Response of oxidation-enhanced diffusion to the oxidation conditions

Consider a dilute boron layer buried in silicon that is oxidized at constant temperature. Let boron diffuse by way of self-interstitials, with a diffusivity D proportional to their concentration and equal to D* in equilibrium. Take the excess of injected interstitials to be uniform across the layer and to follow the growth rate without delay, according to

D − D* = A(dx_ox/dt)^m,  x_ox = √(Bt).

Here x_ox is the oxide thickness, B the parabolic rate constant, A a positive constant, and 0 < m < 2.

Let the layer stay far from the interface, so that no boron is lost. Multiplying ∂C/∂t = D ∂²C/∂z² by z² and integrating by parts over the depth z shows that the variance of the boron profile C obeys dσ²/dt = 2D. It therefore grows by

Δσ² = 2(D*t + I),  I = ∫₀ᵗ (D − D*) dt′.

The growth rate is (√B/2)t^(−1/2). Its mth power is integrable at t = 0 because m < 2, and the extra diffusion integral is

I = A(√B/2)^m t^(1 − m/2)/(1 − m/2).  (1)

The time-averaged relative enhancement, E = I/(D*t), thus falls as t^(−m/2). For injection proportional to the oxidation rate, m = 1, A is a length and

I = A√(Bt) = Ax_ox.  (2)

Question

Starting from m = 1, how do I, E and Δσ² respond to each change below? D* is fixed throughout, and A is fixed except in (e).

(a) The time is quadrupled.
(b) B is quadrupled at fixed time.
(c) B is quadrupled at fixed final thickness.
(d) The anneal starts with an oxide as thick as the reference run would grow.
(e) The exponent becomes 1/2, with A readjusted to preserve the final value of D − D*.

Reasoning

(a) The oxide doubles in thickness, so I doubles and E halves. Since D*t quadruples, Δσ² rises by a factor between 2 and 4.

(b) Again I doubles, but now E doubles too. With D*t unchanged, Δσ² rises by a factor between 1 and 2.

(c) The time drops to a quarter. By (2), I is unchanged, so E quadruples. Yet Δσ² falls, because D*t is smaller.

(d) With an initial thickness x₀, parabolic growth reads x_ox = √(x₀² + Bt). Integrating the rate gives I = A(x_ox − x₀). For x₀² = Bt, both I and E are multiplied by √2 − 1, and Δσ² falls.

(e) All earlier growth rates exceed the final one, and a smaller exponent gives them less weight. By (1), I equals t(D − D*)/(1 − m/2), with D taken at the end. The factor 1/(1 − m/2) goes from 2 to 4/3, so I and E are multiplied by 2/3, and Δσ² falls.

Calculation

Assume the model parameters D* = 1 nm²/s, A = 15 nm and B = 100 nm²/s. A reference run of 3600 s grows 600 nm of oxide and gives I₀ = 9000 nm² and Δσ₀² = 25200 nm². The model responds as follows.

Case | I/I₀ | E | Δσ²/Δσ₀²
Reference | 1 | 2.50 | 1
(a) | 2 | 1.25 | 2.57
(b) | 2 | 5 | 1.71
(c) | 1 | 10 | 0.786
(d) | 0.414 | 1.04 | 0.582
(e) | 0.667 | 1.67 | 0.762

Case (c) has the largest average enhancement, yet broadens the layer less than the reference run: for m = 1 the extra broadening, 2I, is set by the thickness of oxide grown, whatever the time taken to grow it.

Faster oxidation brings Δσ², plotted against oxide thickness, closer to the straight line 2I = 2Ax_ox, because it shrinks only the equilibrium part 2D*t that lies between curve and line. The curves are for rate constants of 100 and 400 nm²/s, with m = 1, D* = 1 nm²/s and A = 15 nm. The upper and lower curves give the reference run and case (c) at 600 nm, and cases (a) and (b) at 1200 nm.

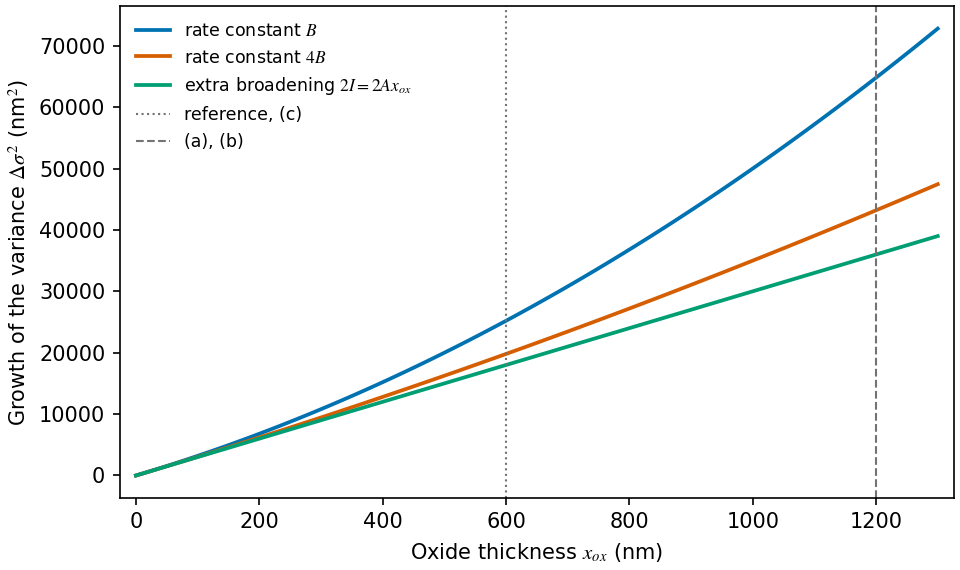

